# Paldus steps and the parameters of a CAS(2,2) model of CH₂

## 1. Conventions and data

Take $n$ real orthonormal orbitals, and let $f^\dagger_{p\tau}$ create an electron of spin $\tau=\alpha,\beta$ in orbital $p$. The operators

$$E_{pq}=\sum_\tau f^\dagger_{p\tau}f_{q\tau}$$

generate $U(n)$; those with $p,q\le k$ generate $U(k)$. The first $k$ orbitals have number operator $\hat N_k=\sum_{p\le k}E_{pp}$ and squared spin $\hat S_k^2$, with eigenvalues $N_k$ and $S_k(S_k+1)$. Spin is in units of $\hbar$.

Model CH₂ by a frozen closed-shell core and two electrons in two active orbitals, CAS(2,2). Assume a spin-free Hamiltonian and one geometry and orbital set for all states. Assume orbital 1 even and orbital 2 odd under reflection in the molecular plane.

The following data are made for the exercise.

| State | Energy above the triplet (eV) | $\langle\hat S_2^2\rangle$ | $\langle\hat S_1^2\rangle$ |
|---|---|---|---|
| T | 0 | 2 | 3/4 |
| A | $x_A$ = 0.48 | 0 | 0 |
| B | $x_B$ = 1.76 | 0 | 3/4 |
| C | $x_C$ = 3.12 | 0 | 0 |

Each gap has standard deviation $s$ = 0.02 eV. In state A the occupation $\nu=\langle E_{11}\rangle$ is 1.73, with standard deviation $s_\nu$ = 0.02. The four errors are independent; the spin labels are taken as error-free.

**Problem.** Identify the states and infer the parameters of the Hamiltonian, with their errors.

## 2. From betweenness to four steps

By the $U(n)\times SU(2)$ duality for fermions, the states of given electron number $N$, spin $S$ and projection $M$ form one irreducible representation (irrep) of $U(n)$. Its highest weight has $a$ twos, $b$ ones and $c$ zeros:

$$N=2a+b,\qquad S=b/2,\qquad n=a+b+c.$$

By Weyl's branching rule, an irrep $(m_1,\dots,m_k)$ of $U(k)$ contains, once each, the irreps $(m'_1,\dots,m'_{k-1})$ of $U(k-1)$ that obey the betweenness conditions

$$m_i\ge m'_i\ge m_{i+1}.$$

Repeating down to $U(1)$ gives a chain of rows, which labels one Gelfand-Tsetlin vector.

An entry between equal neighbours is forced. For $a,b,c>0$ this fixes $a-1$ twos, $b-1$ ones and $c-1$ zeros in the lower row. Two entries are free: 2 or 1 at the boundary $2|1$, and 1 or 0 at the boundary $1|0$. Let $\Delta$ mean row $k$ minus row $k-1$, so that $\Delta N=2\Delta a+\Delta b$ and $\Delta S=\Delta b/2$. Counting gives the four Paldus steps:

| Step | Free entries | $(\Delta a,\Delta b,\Delta c)$ | Electrons added | $\Delta S$ |
|---|---|---|---|---|
| $d=0$ | $(2,1)$ | $(0,0,1)$ | $\Delta N=0$ | $0$ |
| $d=1$ | $(2,0)$ | $(0,1,0)$ | $\Delta N=1$ | $+1/2$ |
| $d=2$ | $(1,1)$ | $(1,-1,1)$ | $\Delta N=1$ | $-1/2$ |
| $d=3$ | $(1,0)$ | $(1,0,0)$ | $\Delta N=2$ | $0$ |

If one of $a,b,c$ vanishes, a single boundary remains. It gives $d=0,2,3$ for $b=0$, then $d=0,1$ for $a=0$, and $d=1,3$ for $c=0$. A row of equal entries forces $d=0$, 1 or 3. In every case the allowed steps are those of the table that leave $a,b,c$ non-negative.

A basis vector is therefore a walk $|d_1\dots d_n\rangle$ from $(0,0,0)$ to $(a,b,c)$.

## 3. Properties of the basis

**Diagonal operators.** Fock space factorises into the first $k$ orbitals and the rest, and $U(k)$ acts on the first factor. The duality applied to that factor ties the irrep $(a_k,b_k,c_k)$ to $N_k=2a_k+b_k$ and $S_k=b_k/2$. Each walk is thus an eigenvector of every $\hat S_k^2$ and of every $E_{kk}=\hat N_k-\hat N_{k-1}$. The occupation of orbital $k$ is the $\Delta N$ of step $d_k$.

**Orthonormality.** Two different walks differ in some $N_k$ or $S_k$. They belong to different eigenvalues of a Hermitian operator and are orthogonal. Once normalised, they form an orthonormal basis, and at fixed $M$ each joint eigenspace is one-dimensional.

**Genealogical form.** Couple the orbitals one by one with Clebsch-Gordan coefficients. An empty or full orbital adds spin 0; a singly occupied one changes the spin by $\pm1/2$. The resulting functions are joint eigenvectors of the same $\hat N_k$ and $\hat S_k^2$. They lie in the same one-dimensional spaces, so they equal the Gelfand-Tsetlin vectors up to phase.

## 4. Forward model

For $n=N=2$ the triplet row $(0,2,0)$ has one walk and the singlet row $(1,0,1)$ has three. Take $M=1$ for the triplet, and fix the phases by

$$|11\rangle=f^\dagger_{1\alpha}f^\dagger_{2\alpha}|\mathrm{vac}\rangle,\qquad
|12\rangle=\frac{f^\dagger_{1\alpha}f^\dagger_{2\beta}-f^\dagger_{1\beta}f^\dagger_{2\alpha}}{\sqrt2}|\mathrm{vac}\rangle,$$

$$|30\rangle=f^\dagger_{1\alpha}f^\dagger_{1\beta}|\mathrm{vac}\rangle,\qquad
|03\rangle=f^\dagger_{2\alpha}f^\dagger_{2\beta}|\mathrm{vac}\rangle.$$

With the core energy dropped, the core field included in $h_{pq}$, and two-electron integrals in chemists' notation,

$$H=\sum_{pq}h_{pq}E_{pq}+\tfrac12\sum_{pqrt}(pq|rt)\,(E_{pq}E_{rt}-\delta_{qr}E_{pt}).$$

The reflection removes integrals in which index 2 occurs an odd number of times. Put $h_p=h_{pp}$, $U_p=(pp|pp)$, $J=(11|22)$, $K=(12|12)>0$ and $X=E_{12}+E_{21}$. Then

$$H=\sum_p\left[h_pE_{pp}+\tfrac12U_pE_{pp}(E_{pp}-1)\right]+JE_{11}E_{22}+\tfrac12K\,(X^2-\hat N_2).$$

By section 3, every term apart from $X^2$ is diagonal in the walks. Direct action gives

$$X|11\rangle=0,\qquad X|30\rangle=X|03\rangle=\sqrt2\,|12\rangle,\qquad X|12\rangle=\sqrt2\,(|30\rangle+|03\rangle).$$

Hence the triplet energy is $E_T=h_1+h_2+J-K$. In the order $|30\rangle,|12\rangle,|03\rangle$ the singlet block is

$$H-E_T=\begin{pmatrix}u+K-\delta&0&K\\0&2{K}&0\\K&0&u+K+\delta\end{pmatrix},$$

$$u=\tfrac12(U_1+U_2)-J,\qquad \delta=h_2-h_1+\tfrac12(U_2-U_1).$$

The six integrals enter through three combinations, $K$, $u$ and $\delta$. These are the unknowns; the data cannot separate $h_1,h_2,U_1,U_2,J$.

With $R=\sqrt{\delta^2+K^2}$ the eigenvalues are $2{K}$ and $u+K\pm R$. The lower member of the pair has an eigenvector proportional to $(R+\delta)|30\rangle-K|03\rangle$, so its occupation is

$$\nu=\frac{2(R+\delta)^2}{(R+\delta)^2+K^2}=1+\frac{\delta}{R}.$$

## 5. Inversion

**Walks.** $\hat S_1^2$ is $3/4$ for $d_1=1$ and 0 for $d_1=0,3$. Together with the total spin this identifies T as $|11\rangle$ and B as $|12\rangle$. States A and C are mixtures of $|30\rangle$ and $|03\rangle$, with A the lower one.

**Parameters.** Solving $x_B=2{K}$ and $x_{C,A}=u+K\pm R$ gives

$$K=\frac{x_B}{2},\qquad u=\frac{x_A+x_C-x_B}{2},\qquad R=\frac{x_C-x_A}{2},\qquad |\delta|=\sqrt{R^2-K^2}.$$

A real solution requires $x_C-x_A\ge x_B$. The data satisfy this, with $R$ = 1.320 eV.

**Sign.** The spectrum is even in $\delta$. It predicts the occupation $\nu_{\rm pred}$ = 1.745 for $\delta>0$ and 0.255 for $\delta<0$. The datum 1.73 selects $\delta>0$.

## 6. Propagation of errors

Work to first order in the errors, with $\delta\ne0$. From $\delta\,d\delta=R\,dR-K\,dK$,

$$\begin{pmatrix}dK\\du\\d\delta\end{pmatrix}=G\begin{pmatrix}dx_A\\dx_B\\dx_C\end{pmatrix},\qquad
G=\frac12\begin{pmatrix}0&1&0\\1&-1&1\\-R/\delta&-K/\delta&R/\delta\end{pmatrix}.$$

Independent errors of equal size give the covariance matrix

$$s^2GG^{\mathsf T}=\frac{s^2}{4}\begin{pmatrix}1&-1&-K/\delta\\-1&3&K/\delta\\-K/\delta&K/\delta&(2R^2+K^2)/\delta^2\end{pmatrix}.$$

The parameters of the model are:

| Parameter | Value (eV) | Standard deviation | Its value (eV) |
|---|---|---|---|
| $K$ | 0.880 | $s/2$ | 0.010 |
| $u$ | 0.920 | $s\sqrt{3}/2$ | 0.017 |
| $\delta$ | 0.984 | $s_\delta=s\sqrt{2R^2+K^2}/(2\lvert\delta\rvert)$ | 0.021 |

All three depend on $x_B$, which correlates them. The correlation coefficients are -0.58 for $(K,u)$, -0.43 for $(K,\delta)$ and 0.25 for $(u,\delta)$.

**Consistency check.** $K$ and $R$ come from different data and are independent, with variances $s^2/4$ and $s^2/2$. Differentiating $\nu_{\rm pred}=1+\delta/R$ gives

$$d\nu_{\rm pred}=-\frac{K}{R\delta}\,dK+\frac{K^2}{R^2\delta}\,dR,\qquad
s_{\rm pred}=\frac{sK\sqrt{R^2+2{K}^2}}{2R^2|\delta|}.$$

Here $s_{\rm pred}$ = 0.009. In units of $\sqrt{s_\nu^2+s_{\rm pred}^2}$, the datum lies 0.7 from the prediction for $\delta>0$ and 67 from that for $\delta<0$. The positive branch fits within one standard deviation. On it, the weight of $|03\rangle$ in state A is $1-\nu_{\rm pred}/2$ = 0.127 ± 0.005.

**Conditioning.** At fixed $K$, the variance $s_\delta^2=s^2(1/2+3{K}^2/4\delta^2)$ diverges as $\delta\to0$, because $R$ is stationary there. The occupation supplies a second estimator,

$$\delta'=R(\nu-1),\qquad s_{\delta'}^2=\tfrac12(\nu-1)^2s^2+R^2s_\nu^2,$$

whose variance stays finite in that limit. The data give $\delta'$ = 0.964 ± 0.028 eV.

Insert $\nu-1=\delta/R$ and hold $K$, $s$ and $s_\nu$ fixed. Then $s_{\delta'}$ rises with $|\delta|$ while $s_\delta$ falls, so they cross once, at $|\delta|$ = 0.75 eV. Below this value the occupation gives the smaller error. The inferred $\delta$ lies above it, so for these data the three gaps give the more precise estimate.

The standard deviations $s_\delta$ and $s_{\delta'}$ of the two estimators are plotted against $|\delta|$ at fixed $K$ = 0.880 eV, $s$ = 0.02 eV and $s_\nu$ = 0.02. Towards small $|\delta|$ the error from the three gaps rises steeply, while the error using the occupation levels off near $Ks_\nu$ = 0.018 eV. At the inferred $\delta$, to the right of the crossing, $s_\delta$ = 0.021 eV is the smaller of the two.

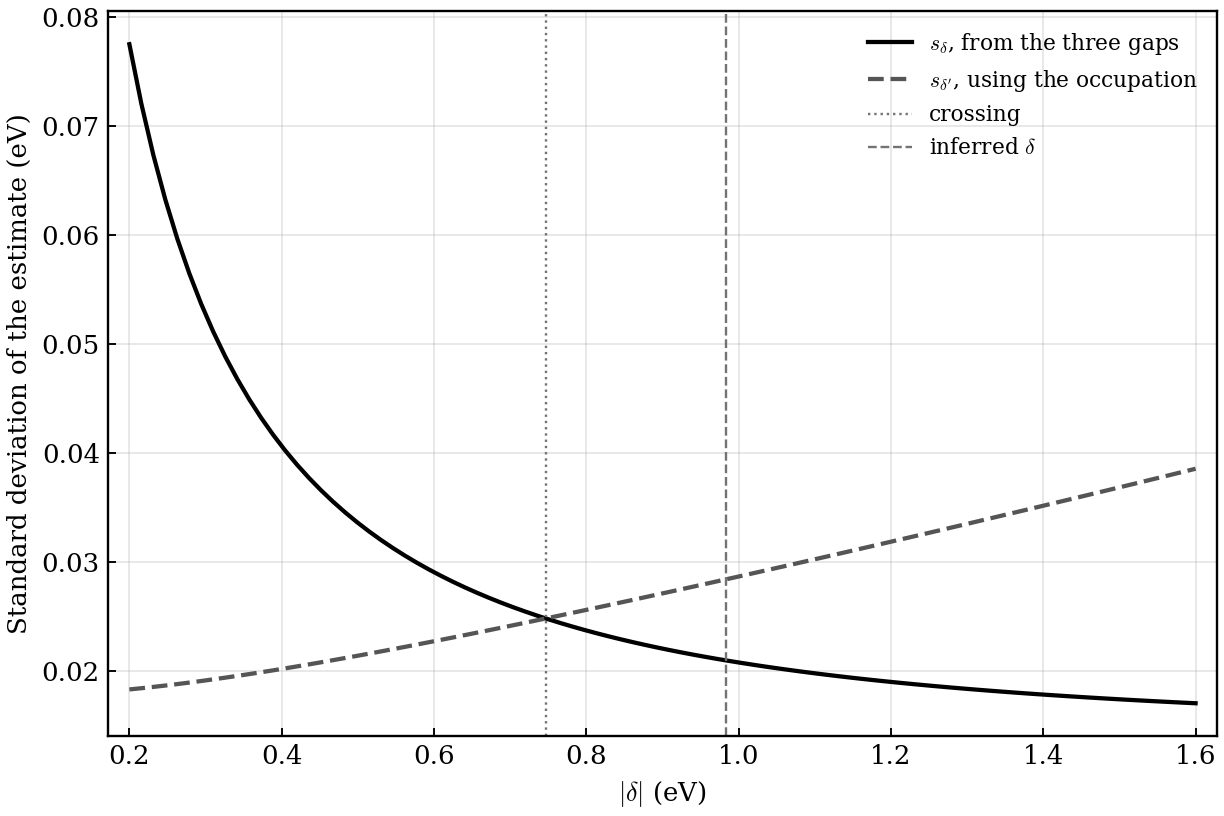

